# Hush relations: band maximum, band width and thermal barrier

## Statement

An electron moves between two metal centres, from state $a$ to state $b$. The premises are these.

- Along one classical, dimensionless nuclear coordinate $x$, the free energies are parabolas of equal curvature,
$$G_a=\lambda x^2,\qquad G_b=\lambda(x-1)^2+\Delta G^0 .$$
Here $\lambda$ is the reorganisation energy and $\Delta G^0$ the free-energy change from $a$ to $b$, with $|\Delta G^0|<\lambda$. Electronic coupling is left out of these curves.
- The coordinate is in thermal equilibrium in state $a$ at temperature $T$; $k$ is Boltzmann's constant.
- Absorption is vertical, at the energy $E(x)=G_b-G_a$, with a transition dipole independent of $x$. The band is taken as the line shape $g(E)$, the probability density of this gap.

Then the band is a Gaussian. Its maximum $E_\mathrm{op}$, its full width at half maximum (FWHM) $w$ and the thermal barrier $E_\mathrm{th}$ from $a$ to $b$ obey

$$E_\mathrm{op}=\lambda+\Delta G^0, \tag{1}$$

$$w=\sqrt{16\ln 2\;\lambda kT}, \tag{2}$$

$$E_\mathrm{th}=\frac{E_\mathrm{op}^2}{4\,(E_\mathrm{op}-\Delta G^0)}. \tag{3}$$

For a symmetric pair, $\Delta G^0=0$ and $E_\mathrm{th}=E_\mathrm{op}/4$. Energies quoted in cm⁻¹ are divided by $hc$. At 300 K, $kT$ is 208.5 cm⁻¹, and (2) reads $w=\sqrt{C\lambda}$ with $C$ equal to 2312 cm⁻¹.

## A wrong attempt

**The following calculation contains a faulty line, and its answer is wrong.**

Take a model of the aqueous Fe²⁺/Fe³⁺ contact pair at 300 K, with two equivalent sites at fixed separation and an assumed reorganisation energy of 8000 cm⁻¹. All numbers for the pair belong to this model. Its band peaks at 8000 cm⁻¹ and has a FWHM of 4301 cm⁻¹. The attempt seeks the barrier from that width; a prime marks its results.

1. The sites are equivalent, so $\Delta G^0=0$ and $E_\mathrm{th}=\lambda/4$.
2. Equipartition gives $\langle x^2\rangle=kT/2\lambda$. The gap has slope $-2\lambda$ in $x$, so its root-mean-square spread is $\sqrt{2\lambda kT}$.
3. This spread is the width of the band: $w=\sqrt{2\lambda kT}$.
4. Hence $\lambda'=w^2/2kT$, which is 44361 cm⁻¹, and the barrier $E'_\mathrm{th}=\lambda'/4$ is 11090 cm⁻¹ (**wrong**).

## The symptom

The band gives $\lambda$ twice, through its width and through its position. For equivalent sites, (1) puts the maximum at $\lambda$. The attempt therefore requires a maximum at 44361 cm⁻¹, whereas the band that supplied the width peaks at 8000 cm⁻¹. The inferred barrier even exceeds the optical transition energy, although (3) makes it one quarter of that energy.

## The faulty line

Line 3 equates the standard deviation $\sigma=\sqrt{2\lambda kT}$ with the FWHM. A Gaussian of relative height $\exp(-\delta^2/2\sigma^2)$ at a distance $\delta$ from its centre exposes the fault. If $\sigma$ were the full width, the height at $\delta=\pm\sigma/2$ would be one half. It is $e^{-1/8}$, or 0.882. Lines 1 and 2 are correct, and line 4 inherits the error.

## The mended derivation

**Maximum.** The normalised Boltzmann distribution in state $a$ and the vertical gap are

$$p(x)=\sqrt{\frac{\lambda}{\pi kT}}\;e^{-\lambda x^2/kT},\qquad E(x)=\lambda+\Delta G^0-2\lambda x .$$

The gap is linear in $x$ because the equal quadratic terms cancel. Changing the variable with $g=p/|dE/dx|$ gives

$$g(E)=\frac{1}{\sqrt{4\pi\lambda kT}}\exp\!\left[-\frac{(E-\lambda-\Delta G^0)^2}{4\lambda kT}\right].$$

This Gaussian is centred at $\lambda+\Delta G^0$, which proves (1), and its variance is $\sigma^2=2\lambda kT$.

**Width.** The height falls to one half where $\delta^2/2\sigma^2=\ln 2$, that is, at $\delta=\pm\sigma\sqrt{2\ln 2}$. The distance between these two points is

$$w=\sqrt{8\ln 2}\;\sigma=\sqrt{16\ln 2\;\lambda kT}.$$

This proves (2) and replaces line 3. Line 4 becomes $\lambda=w^2/(16\ln 2\;kT)$, which returns 8000 cm⁻¹, in agreement with the band maximum.

The FWHM of (2) lies above the spread $\sigma$ used in line 3 by the factor 2.35, as the plot of both against $\lambda$ at 300 K shows. The horizontal line at the model band's width, 4301 cm⁻¹, meets the FWHM curve at $\lambda$ = 8000 cm⁻¹. The lower curve reaches that width only at the wrong value $\lambda'$ = 44361 cm⁻¹.

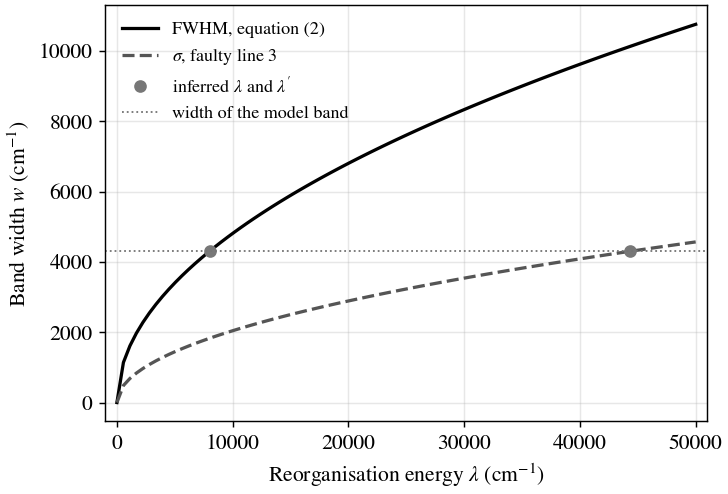

**Barrier.** The parabolas cross where $E(x)=0$, at

$$x^\ddagger=\frac{\lambda+\Delta G^0}{2\lambda}.$$

Since $|\Delta G^0|<\lambda$, this point lies between the minima at $0$ and $1$. The lower curve rises along $G_a$ up to the crossing and descends along $G_b$ beyond it, so

$$E_\mathrm{th}=G_a(x^\ddagger)-G_a(0)=\frac{(\lambda+\Delta G^0)^2}{4\lambda}.$$

Substituting $\lambda=E_\mathrm{op}-\Delta G^0$ proves (3).

## Size of the error

The FWHM exceeds $\sigma$ by the factor $\sqrt{8\ln 2}$, or 2.35. A width predicted from the model's $\lambda$ by line 3 is thus 1827 cm⁻¹ instead of 4301 cm⁻¹, too small by 57.5 %.

When $\lambda$ is inferred from the width, the factor is squared. For a symmetric pair at any $\lambda$ and $T$ within the premises,

$$\frac{\lambda'}{\lambda}=\frac{E'_\mathrm{th}}{E_\mathrm{th}}=8\ln 2 ,$$

which is 5.55. The model iron pair gives:

| Quantity inferred from the width | Wrong attempt | Mended |
|---|---|---|
| $\lambda$ (cm⁻¹) | 44361 | 8000 |
| $E_\mathrm{th}$ (cm⁻¹) | 11090 | 2000 |
| Molar barrier (kJ/mol) | 133 | 23.9 |
| $\exp(-E_\mathrm{th}/kT)$ | 8.0 × 10⁻²⁴ | 6.8 × 10⁻⁵ |

A transfer rate of the form $A\exp(-E_\mathrm{th}/kT)$, with the prefactor $A$ held fixed, is underestimated by the factor $\exp[(8\ln 2-1)\lambda/4kT]$. For the model pair at 300 K this factor is 8.6 × 10¹⁸.